Sweep-rate scaling of accelerator activation

PROBLEM

A copper electrode is in contact with a plating electrolyte that contains the accelerator SPS, bis(3-sulfopropyl) disulfide. The coverage θ is the fraction of adsorption sites that hold accelerator, with 0 ≤ θ ≤ 1. The model takes the uptake to be irreversible:

dθ/dt = k₀ c exp(b|η|) (1 − θ).   (1)

Here c is the SPS concentration at the surface, held constant, η is the overpotential, and k₀ and b are positive constants. Cathodic overpotentials are negative. At t = 0 the surface is clean and η = 0. From then on the potential is swept in the cathodic direction at the constant rate v > 0, so that |η| = vt.

(a) Show by two independent methods that on this forward sweep

−ln(1 − θ) = [k₀c/(bv)] [exp(b|η|) − 1].   (2)

(b) Show that, at a given |η| and for given k₀ and b, the coverage depends on c and v only through c/v.

(c) Apply the result to an SPS series from 5 to 500 µM.

(d) State what each derivation assumes.

Notation: u = |η|, S = 1 − θ for the vacant fraction, and X = −ln S. Then θ = 1 − exp(−X), and X = 0 on a clean surface.

FIRST DERIVATION: SEPARATION OF VARIABLES IN THE POTENTIAL

Step 1. Replace time by potential. On the forward sweep u = vt, so du = v dt and dθ/du = (1/v) dθ/dt. Equation (1) becomes

dθ/du = (k₀c/v) exp(bu) (1 − θ),   θ(0) = 0.   (3)

Step 2. Rewrite it for the vacant fraction. Since dS/du = −dθ/du,

dS/du = −(k₀c/v) exp(bu) S,   S(0) = 1.

S starts at 1 and is continuous, so it is positive over some first range of u. In that range division by S is allowed:

−(1/S) dS/du = (k₀c/v) exp(bu).

The left side is dX/du.

Step 3. Integrate from 0 to u. With X(0) = 0,

X(u) = (k₀c/v) ∫₀ᵘ exp(bs) ds = [k₀c/(bv)] [exp(bu) − 1].

Step 4. Remove the restriction on the range. Suppose S first reached zero at some finite potential u₁. Below u₁ the formula of Step 3 holds, and as u approaches u₁ it gives S → exp[−X(u₁)], which is positive. Continuity of S then contradicts S(u₁) = 0. The formula therefore holds at every finite u on the sweep, and it is equation (2).

Step 5. Read off the scaling. Write (2) as

θ = 1 − exp{−(c/v) (k₀/b) [exp(bu) − 1]}.   (4)

At fixed u, k₀ and b, the variables c and v enter through the quotient c/v alone. For u > 0 the factor that multiplies c/v is positive, so θ rises strictly with c/v. Two runs thus have equal coverage at the same u > 0 if and only if they have equal c/v. This answers part (b).

Check by a limit. For b → 0 the quotient [exp(bu) − 1]/b tends to u, and X tends to k₀cu/v = k₀ct. This is the result for uptake at the constant rate constant k₀c, as (1) requires when the potential has no influence.

SECOND DERIVATION: COUNTING CAPTURE ATTEMPTS ON A STAIRCASE

This route solves no differential equation and evaluates no integral. It follows one site and asks for the probability that it is still vacant.

Step 1. State the site model. Capture attempts reach each site at random. Attempts in separate time intervals are independent, and in a short time dt the probability of an attempt is r dt, up to terms that vanish faster than dt, with

r = k₀c exp(bu).

An attempt on a vacant site fills it for good. An attempt on an occupied site changes nothing. A site that starts vacant is therefore vacant at a later time exactly when no attempt has occurred. The mean coverage is 1 minus the probability of this event.

Step 2. Find the survival probability at constant potential. Divide a dwell time τ into n equal slots. To leading order each slot is free of attempts with probability 1 − rτ/n, and the slots are independent. Hence

P(no attempt in τ) = lim (1 − rτ/n)ⁿ = exp(−rτ)   for n → ∞.   (5)

Step 3. Enclose the ramp between two staircases. Divide the range from 0 to u into N equal steps of height ε = u/N. The ramp spends the time ε/v in each step. In step j, with j = 0, 1, …, N − 1, the ramp potential lies between jε and (j + 1)ε.

The lower staircase holds the potential at jε during step j. The upper staircase holds it at (j + 1)ε. Because r increases with u, the attempt rate on the ramp lies between the two staircase rates at every moment.

Survival is ordered in the opposite sense. To see this, generate attempts at the upper rate and keep each one with probability (ramp rate)/(upper rate). The kept attempts have the ramp rate. If there are no attempts at the upper rate, there are none on the ramp, so survival on the ramp is at least as probable as on the upper staircase. The same argument, with the ramp as the faster process, compares it with the lower staircase. Therefore

exp(−m₊) ≤ S(u) ≤ exp(−m₋),   (6)

where m₋ and m₊ are the sums of rτ over the lower and the upper staircase. The exponentials follow from (5), because survival probabilities of successive independent steps multiply.

Step 4. Sum the lower staircase. With q = exp(bε),

m₋ = (k₀cε/v) (1 + q + q² + … + qᴺ⁻¹) = (k₀cε/v) (qᴺ − 1)/(q − 1).

Since qᴺ = exp(bNε) = exp(bu),

m₋ = [k₀c/(bv)] [exp(bu) − 1] × bε/[exp(bε) − 1].   (7)

In the upper staircase each term is larger by one factor q, so m₊ = exp(bε) m₋.

Step 5. Refine the steps. For ε → 0 at fixed u, bε/[exp(bε) − 1] → 1 and exp(bε) → 1. Both m₋ and m₊ tend to [k₀c/(bv)] [exp(bu) − 1]. The two bounds in (6) close on the same value, so

S(u) = exp{−[k₀c/(bv)] [exp(bu) − 1]}.

Taking −ln of both sides gives equation (2).

Step 6. Read off the scaling. Each step contributes rτ = k₀c exp(bu) × ε/v, evaluated at the potential of that step. The concentration multiplies the attempt rate and the sweep rate divides the dwell time, so each contribution contains c/v. The scaling is thus present in the staircase before the limit is taken: two staircases with equal step height and equal c/v give equal coverage after the same number of steps.

PART (c): THE CONCENTRATION SERIES

The model electrode has the assumed parameters k₀ = 0.01 m³ mol⁻¹ s⁻¹ and b = 20 V⁻¹. The values below belong to this model. The unit conversion is 1 µM = 1 mmol m⁻³. The sweep runs from |η| = 0 to 0.3 V, and coverages are compared at |η| = 0.15 V.

Series at the fixed sweep rate 1 mV/s:

c = 5 µM: X = 0.0477, θ = 0.0466
c = 50 µM: X = 0.477, θ = 0.379
c = 500 µM: X = 4.77, θ = 0.992

X is proportional to c at fixed v. The coverage is not, because θ = 1 − exp(−X).

Series at fixed c/v:

c = 5 µM, v = 0.1 mV/s: the potential is reached after 1500 s, θ = 0.379
c = 50 µM, v = 1 mV/s: the potential is reached after 150 s, θ = 0.379
c = 500 µM, v = 10 mV/s: the potential is reached after 15 s, θ = 0.379

The three coverages agree at equal potential although the elapsed times differ. Plotted against |η|, the three runs give one curve. Plotted against t, they do not, because equal times then belong to different potentials.

Check of the staircase bounds. For c = 50 µM, v = 1 mV/s and steps of 1 mV, equation (7) gives m₋ = 0.4724 and m₊ = 0.4819. The ramp value X = 0.4771 lies between them.

Potential at which a chosen coverage is reached. Solving (2) for u gives

u = (1/b) ln{1 + [bv/(k₀c)] ln[1/(1 − θ)]}.   (8)

For θ = 1/2 and v = 1 mV/s:

c = 5 µM: |η| = 281 mV
c = 50 µM: |η| = 168 mV
c = 500 µM: |η| = 66.4 mV

All three lie within the sweep. The shift between neighbours has an upper bound. Let z be the second term in the braces of (8) for the larger c/v. If c/v is smaller by a factor m > 1, this term is mz, and the shift is (1/b) ln[(1 + mz)/(1 + z)]. Since 1 + mz < m(1 + z), the shift is less than (ln m)/b. For a tenfold change this bound is 115 mV. The two shifts in the list are 114 mV and 102 mV.

The rise in coverage moves to smaller |η| as the SPS concentration increases, and the spacing at θ = 1/2 is narrower between the two higher concentrations than between the two lower ones. The curves show θ from equation (2) against |η| on the forward sweep for c = 5, 50 and 500 µM, with v = 1 mV/s, k₀ = 0.01 m³ mol⁻¹ s⁻¹ and b = 20 V⁻¹ held fixed.

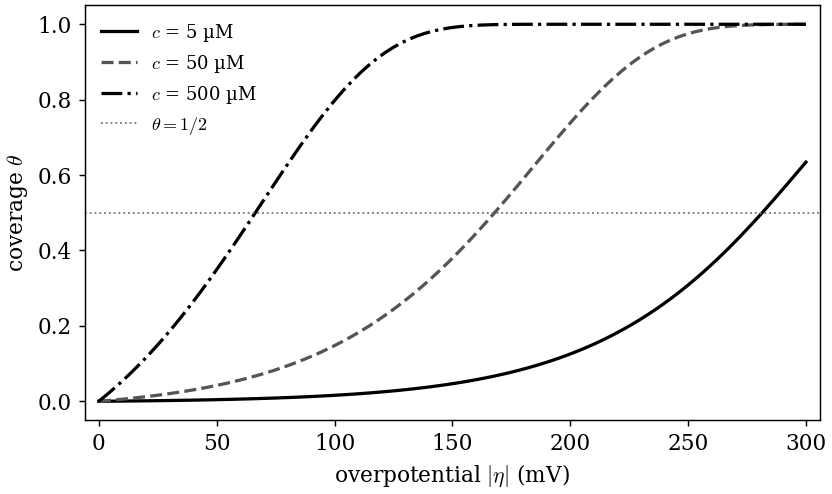

Return sweep. Let the sweep reverse at |η| = λ and return at the same rate v under the same law (1). On the return leg |η| falls, so dt = −du/v, and the contribution to X between λ and u is [k₀c/(bv)] [exp(bλ) − exp(bu)]. Added to the forward value at λ, this gives

X_return(u) = [k₀c/(bv)] [2 exp(bλ) − exp(bu) − 1].

For u < λ this exceeds the forward value at the same u by [2k₀c/(bv)] [exp(bλ) − exp(bu)]. The coverage on the return leg is therefore the larger one, and runs with the same λ and the same c/v also share their return curve.

PART (d): WHAT EACH ROUTE ASSUMES

Premises common to both routes

1. The attempt rate per vacant site is first order in c, and k₀ and b do not change with coverage, time or potential.
2. The concentration c at the surface is constant during the sweep.
3. Adsorbed accelerator is neither desorbed, consumed nor buried, and the number of sites is constant.
4. The overpotential is the same over the whole surface and changes linearly in time from η = 0.
5. The surface is clean when the sweep starts.

Premises of the first route

The coverage is a continuous and differentiable function that obeys (1) as a deterministic law. No statement about individual sites is needed. The route also covers a nonzero initial coverage θ₀: the integration in Step 3 then starts from S = 1 − θ₀ and gives 1 − θ = (1 − θ₀) exp(−X), with X now denoting the right side of (2). The scaling survives if θ₀ is the same in all runs.

Premises of the second route

Attempts at a site are independent in separate time intervals, and all sites have the same attempt rate. The result is then the mean coverage. To identify it with the coverage of one particular surface, a further premise is needed: if M sites fill independently of one another, the variance of the coverage is θ(1 − θ)/M, which tends to zero as M grows. Differentiability of the coverage is not presupposed.

Which premises carry the scaling

The scaling in c/v needs less than formula (2). If the uptake rate has the form c g(u, θ), with g smooth and free of c and v, then dθ/du = (c/v) g(u, θ). With a common initial coverage this equation has one solution, and c and v enter it through c/v alone.

Example with transport. Let SPS cross a stagnant layer of thickness δ with diffusion coefficient D in a quasi-steady state, and let Γ be the number of moles of sites per area. Now c denotes the bulk concentration and cₛ the surface concentration. With k = k₀ exp(bu), the balance of supply and uptake is

D(c − cₛ)/δ = Γ k cₛ (1 − θ),   so   cₛ = c/[1 + Γkδ(1 − θ)/D].

The surface concentration is proportional to c, with a factor that depends on u and θ alone. The uptake rate has the form c g(u, θ), so the scaling holds although premise 2 and formula (2) do not.

Example with loss. Add a first-order loss −k_d θ to the right side of (1), with k_d > 0 independent of c. With A = k₀c/v, the coverage near the start of the sweep is

θ = Au + (A/2)(b − A − k_d/v)u² + terms of order u³.

At fixed c/v the value of A is fixed, but k_d/v still changes with v. The scaling is lost with this loss term.

Example with a waiting time. If the clean electrode rests at η = 0 for a time t₀ before the sweep, law (1) adds k₀ct₀ to X. This term contains c without v. For t₀ = 60 s, the fixed-c/v series above gives at |η| = 0.15 V

c = 5 µM: θ = 0.381
c = 50 µM: θ = 0.398
c = 500 µM: θ = 0.540

The coverages no longer agree. They agree again if t₀ is chosen in proportion to 1/v, because k₀ct₀ then depends on c/v as well.